# Classical anharmonic oscillator: mean displacement and heat capacity

## Result

A particle moves on a line in the potential

$$V(x)=c\,x^2-g\,x^3-f\,x^4 ,$$

where $x$ is the displacement from the minimum. The premises are classical canonical statistics at temperature $T$, $c>0$, $f<0$ and $g^2<4c|f|$. The last three make $V$ positive for every $x\neq0$ and let it grow without bound on both sides. To first order in $kT$, with $k$ the Boltzmann constant,

$$\langle x\rangle=\frac{3g}{4c^2}\,kT,\qquad
C=k\left[1+\left(\frac{3f}{2c^2}+\frac{15g^2}{8c^3}\right)kT\right].$$

Here $C=dU/dT$ is the heat capacity of this one degree of freedom, kinetic part included, with $c$, $g$ and $f$ held fixed.

The coefficient $c$ multiplies $x^2$ without a factor $\tfrac12$. The spring constant is $K=V''(0)=2c$, and in terms of it the same results read

$$\langle x\rangle=\frac{3g}{K^2}\,kT,\qquad
C=k\left[1+\left(\frac{6f}{K^2}+\frac{15g^2}{K^3}\right)kT\right].$$

**Morse bond.** For a Morse function of depth $D$ and inverse range $a$, expanded to fourth order, the results become

$$\langle x\rangle=\frac{3kT}{4Da},\qquad C=k\left(1+\frac{kT}{D}\right).$$

## Model system

A metal atom sits on the surface of a metal line at 1000 K and moves along the surface normal. Its bond to the rigid surface is modelled by a Morse function $D(1-e^{-ax})^2$ with an assumed depth $D$ of 3 eV and an assumed inverse range $a$ of 1.2 Å⁻¹. The potential used below is the expansion to fourth order,

$$V(x)=Da^2x^2-Da^3x^3+\tfrac{7}{12}Da^4x^4 .$$

It meets the premises, since $f=-\tfrac{7}{12}Da^4$ is negative and $g^2=D^2a^6$ is smaller than $4c|f|=\tfrac73D^2a^6$.

## Erroneous attempt

**This calculation is wrong, and so are both of its results.**

1. The curvature of the Morse function at its minimum gives $c=V''(0)=2Da^2$.
2. The cubic and quartic terms of the expansion give $g=Da^3$ and $f=-\tfrac{7}{12}Da^4$.
3. Insertion into the formula for the mean displacement gives
$$\langle x\rangle_{\text{wrong}}=\frac{3Da^3}{4(2Da^2)^2}\,kT=\frac{3kT}{16Da}.$$
4. Insertion into the formula for the heat capacity gives
$$C_{\text{wrong}}=k\left[1+\left(-\frac{7}{32D}+\frac{15}{64D}\right)kT\right]=k\left(1+\frac{kT}{64D}\right).$$

At 1000 K the attempt finds a mean displacement of 0.00449 Å and a heat capacity that exceeds $k$ by 0.0449 percent.

## Symptom

The attempt violates equipartition. For a potential that confines the particle, integration by parts gives

$$\int x\,V'(x)\,e^{-V/kT}dx=-kT\int x\,\frac{d}{dx}e^{-V/kT}\,dx=kT\int e^{-V/kT}dx ,$$

because the boundary term vanishes. Hence $\langle xV'\rangle=kT$.

To lowest order in $T$, only the quadratic term of $V$ contributes, so the requirement is $2Da^2\langle x^2\rangle=kT$. The attempt's value of $c$ implies the Gaussian weight $e^{-2Da^2x^2/kT}$, whose mean square is $\langle x^2\rangle=kT/(4Da^2)$. This yields

$$2Da^2\cdot\frac{kT}{4Da^2}=\frac{kT}{2},$$

which is half of the required value.

## Faulty line

The fault is in line 1. The second derivative of $c\,x^2$ is $2c$, so $V''(0)$ is the spring constant $K$ and not $c$. The correct reading is

$$K=V''(0)=2Da^2,\qquad c=\frac K2=Da^2 .$$

For the model bond, $K$ is 8.64 eV/Å² and $c$ is 4.32 eV/Å². Line 2 is correct, because it takes $g$ and $f$ from the coefficients of the expansion. Lines 3 and 4 use correct formulas with the wrong $c$.

## Mended derivation

**Scaling.** Put $x=s\sqrt{kT/c}$. Then

$$\frac{V}{kT}=s^2-\frac{g\sqrt{kT}}{c^{3/2}}\,s^3-\frac{f\,kT}{c^2}\,s^4 .$$

The cubic term is of order $T^{1/2}$ and the quartic term of order $T$. To order $T$ the Boltzmann factor is therefore

$$e^{-V/kT}=e^{-s^2}\left[1+\frac{g\sqrt{kT}}{c^{3/2}}\,s^3+\left(\frac{f}{c^2}\,s^4+\frac{g^2}{2c^3}\,s^6\right)kT\right].$$

The cubic term has to be carried to second order, since its square is of the same order in $T$ as the quartic term. With the normalised weight $e^{-s^2}/\sqrt\pi$, the odd moments vanish, and the even ones needed are

$$\langle s^4\rangle_0=\tfrac34,\qquad \langle s^6\rangle_0=\tfrac{15}{8}.$$

**Mean displacement.** The leading contribution to $\langle s\rangle$ comes from the cubic term:

$$\langle x\rangle=\sqrt{\frac{kT}{c}}\;\frac{g\sqrt{kT}}{c^{3/2}}\,\langle s^4\rangle_0=\frac{3g}{4c^2}\,kT .$$

**Heat capacity.** Let $\beta=1/kT$. The momentum integral and the change of variable each contribute a factor $\beta^{-1/2}$ to the partition function $Z$. To first order in $1/\beta$,

$$\ln Z=\text{const}-\ln\beta+\frac{\lambda}{\beta},\qquad \lambda=\frac{3f}{4c^2}+\frac{15g^2}{16c^3}.$$

The energy is

$$U=-\frac{\partial\ln Z}{\partial\beta}=kT+\lambda\,(kT)^2 ,$$

and its temperature derivative is $C=k(1+2\lambda\,kT)$, which is the stated result.

**Morse values.** With $c=Da^2$, $g=Da^3$ and $f=-\tfrac{7}{12}Da^4$,

$$\frac{3g}{4c^2}=\frac{3}{4Da},\qquad
\frac{3f}{2c^2}+\frac{15g^2}{8c^3}=-\frac{7}{8D}+\frac{15}{8D}=\frac1D .$$

The quartic term lowers the heat capacity, the cubic term raises it, and the cubic term prevails.

## Size of the error

Replacing $c$ by $2c$ divides the mean displacement by 4. In the heat capacity it divides the quartic contribution by 4 and the cubic contribution by 8. For the Morse bond, the sum of the two contributions thereby falls from $-\tfrac{7}{8D}+\tfrac{15}{8D}=\tfrac1D$ to $-\tfrac{7}{32D}+\tfrac{15}{64D}=\tfrac{1}{64D}$.

The table compares both calculations for the model bond at 1000 K. The last column contains the canonical averages of the same quartic potential, integrated numerically without expansion in $T$.

| Quantity | Erroneous attempt | Mended result | Numerical integration |
|---|---|---|---|
| $\langle x\rangle$ in Å | 0.00449 | 0.0180 | 0.0182 |
| $C/k-1$ in percent | 0.0449 | 2.87 | 2.06 |

The slip makes the mean displacement too small by 0.0135 Å, which is 75 percent of the mended value. It also removes 98.4 percent of the anharmonic heat capacity. In both rows the mended result lies closer to the numerical integration than the erroneous one.

The temperature $T$ is varied in the plot of the anharmonic heat capacity $C/k-1$, with $D$ held at 3 eV and $a$ at 1.2 Å⁻¹. The mended line follows the numerical integration at low temperature and rises above it as $T$ grows, while the erroneous line stays close to zero throughout.

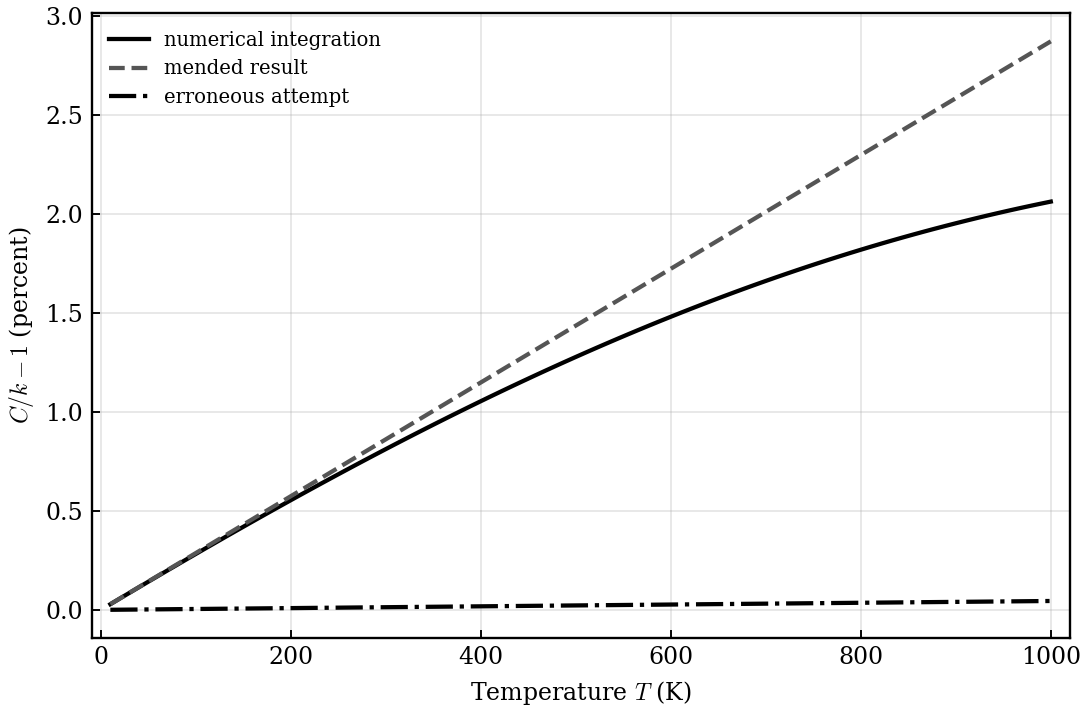

